# Skin depth of a collisional plasma: field depth and power depth

## Task and conventions

- Uniform electron gas in $x>0$: density $n$, momentum-loss frequency $\nu$, local response, permeability $\mu_0$.
- Transverse field $\mathrm{Re}[E(x)e^{+i\omega t}]$, parallel to the surface, with $E\to0$ as $x\to\infty$.
- Relative permittivity, with $\omega_p^2=ne^2/(\varepsilon_0 m)$:

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega(\omega-i\nu)}$$

- Premise: $\omega_p^2\gg\omega\sqrt{\omega^2+\nu^2}$, so the 1 in $\varepsilon_p$ is dropped.
- **Wanted:** the skin depth $\delta$, defined as the depth at which the field amplitude $|E|$ has fallen to $1/e$ of its surface value.

**Setting.** The metallic limit is a model metal coil conductor at 13.56 MHz, treated as a flat half-space. Assumed parameters: $n=$ 8 × 10²⁸ m⁻³ and $\nu=$ 4 × 10¹³ s⁻¹. They give

- $\sigma_{dc}=ne^2/(m\nu)=$ 5.64 × 10⁷ S/m,
- $\nu/\omega=$ 4.69 × 10⁵,
- $\omega_p^2/(\omega\sqrt{\omega^2+\nu^2})=$ 7.47 × 10¹⁰.

The premise holds, and $\nu\gg\omega$.

## Wrong attempt (contains an error)

> **W1.** The wave equation $E''=-(\omega^2/c^2)\varepsilon_p E$ gives $E=E_0e^{-\kappa x}$ with
> $$\kappa=\frac{\omega_p}{c}\left(1-\frac{i\nu}{\omega}\right)^{-1/2},\qquad \mathrm{Re}\,\kappa>0.$$
>
> **W2.** The heating per volume is proportional to $|E|^2$, hence to $e^{-2x\,\mathrm{Re}\,\kappa}$.
>
> **W3.** The skin depth is where the heating has fallen to $1/e$, so $1/\delta=2\,\mathrm{Re}\,\kappa$.
>
> **W4.** For $\nu\gg\omega$ this gives
> $$\delta=\frac{c}{\omega_p}\sqrt{\frac{\nu}{2\omega}}.$$
> Wrong answer for the coil: $\delta=$ 9.10 μm.

## Symptom

Set $\nu=0$.

- W3 then claims a field amplitude $e^{-2\omega_p x/c}$.
- The wave equation becomes $E''=(\omega_p^2/c^2)E$.
- The claimed field has $E''=4(\omega_p^2/c^2)E$.

The claimed field misses its own wave equation by a factor 4, so the length is off by a factor 2.

## Faulty line

**W3.** W1 and W2 are sound. W3 takes the decay length of $|E|^2$, which is $\delta/2$, and calls it the decay length of $|E|$. At the depth $\delta$ the field is down to $1/e$, but the heating is already down to $e^{-2}=$ 0.135 of its surface value.

## Mended derivation

**1. Field equation.** With the 1 dropped,

$$E''=\kappa^2E,\qquad \kappa^2=\frac{\omega_p^2/c^2}{1-i\nu/\omega}.$$

**2. Field depth.** From $|E|=|E_0|e^{-x\,\mathrm{Re}\,\kappa}$,

$$\boxed{\frac1\delta=\mathrm{Re}\,\kappa=\frac{\omega_p}{c}\,\mathrm{Re}\left[\left(1-\frac{i\nu}{\omega}\right)^{-1/2}\right]}$$

**3. Real form.** Put $a=\nu/\omega$ and $1-ia=\sqrt{1+a^2}\,e^{-i\theta}$, with $\cos\theta=1/\sqrt{1+a^2}$. The real part is $(1+a^2)^{-1/4}\cos(\theta/2)$. Using $\cos^2(\theta/2)=(1+\cos\theta)/2$,

$$\delta=\frac{c}{\omega_p}\sqrt{\frac{2(1+a^2)}{1+\sqrt{1+a^2}}}.$$

**4. Limits.**

- $\nu\ll\omega$: $\delta\to c/\omega_p$. The symptom is gone.
- $\nu\gg\omega$:

$$\delta\to\frac{c}{\omega_p}\sqrt{\frac{2\nu}{\omega}}=\sqrt{\frac{2}{\omega\mu_0\sigma_{dc}}}.$$

The last step uses $c^2=1/(\varepsilon_0\mu_0)$ and $\sigma_{dc}=\varepsilon_0\omega_p^2/\nu$.

$\nu/\omega$ is varied in the plot of the field depth $\delta$, which is given in units of $c/\omega_p$ at fixed $\omega_p$, together with its two limits. The full result leaves the constant $c/\omega_p$ and bends over to the square-root growth of the collisional limit. The two limits cross at $\nu/\omega=1/2$, where the full result is 1.09 $c/\omega_p$.

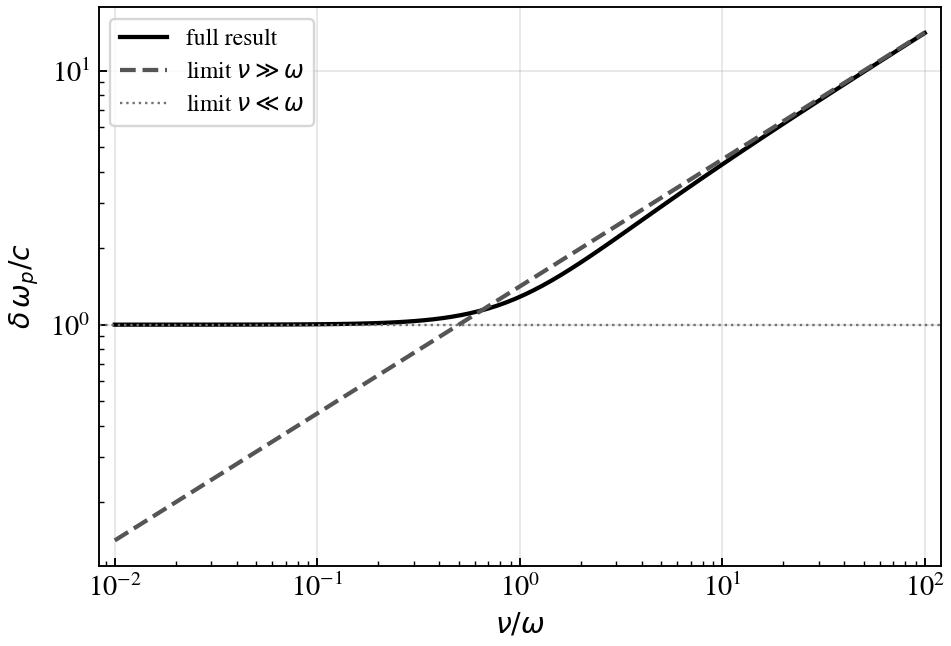

**5. Surface resistance for $\nu\gg\omega$.** Here $\kappa=(1+i)/\delta$ and the current density is $\sigma_{dc}E$.

- Ampère's law, with the displacement current dropped, sets the surface magnetic field equal in magnitude to the sheet current:

$$|H_0|=\left|\int_0^\infty\sigma_{dc}E\,dx\right|=\frac{\sigma_{dc}|E_0|\delta}{\sqrt2}.$$

- The time-averaged loss per area carries the power depth $\delta/2$:

$$P=\frac{\sigma_{dc}|E_0|^2}{2}\int_0^\infty e^{-2x/\delta}dx=\frac{\sigma_{dc}|E_0|^2}{2}\,\frac{\delta}{2}.$$

- Defining $R_s$ by $P=\tfrac12R_s|H_0|^2$,

$$R_s=\frac{1}{\sigma_{dc}\,\delta}.$$

The field depth $\delta$ belongs in this formula; the factor from the power depth is already included.

## Size of the error in the coil

| Quantity | Right | With W3 |
|---|---|---|
| $\delta$ (μm) | 18.2 | 9.10 |
| $R_s=1/(\sigma_{dc}\delta)$ (mΩ) | 0.975 | 1.95 |

- The slip halves the skin depth.
- Put into $R_s$, it doubles the computed coil loss per area at a given $|H_0|$.
- Both factors follow from $\delta\to\delta/2$ and do not depend on the assumed $n$ and $\nu$ while $\nu\gg\omega$ and the premise hold.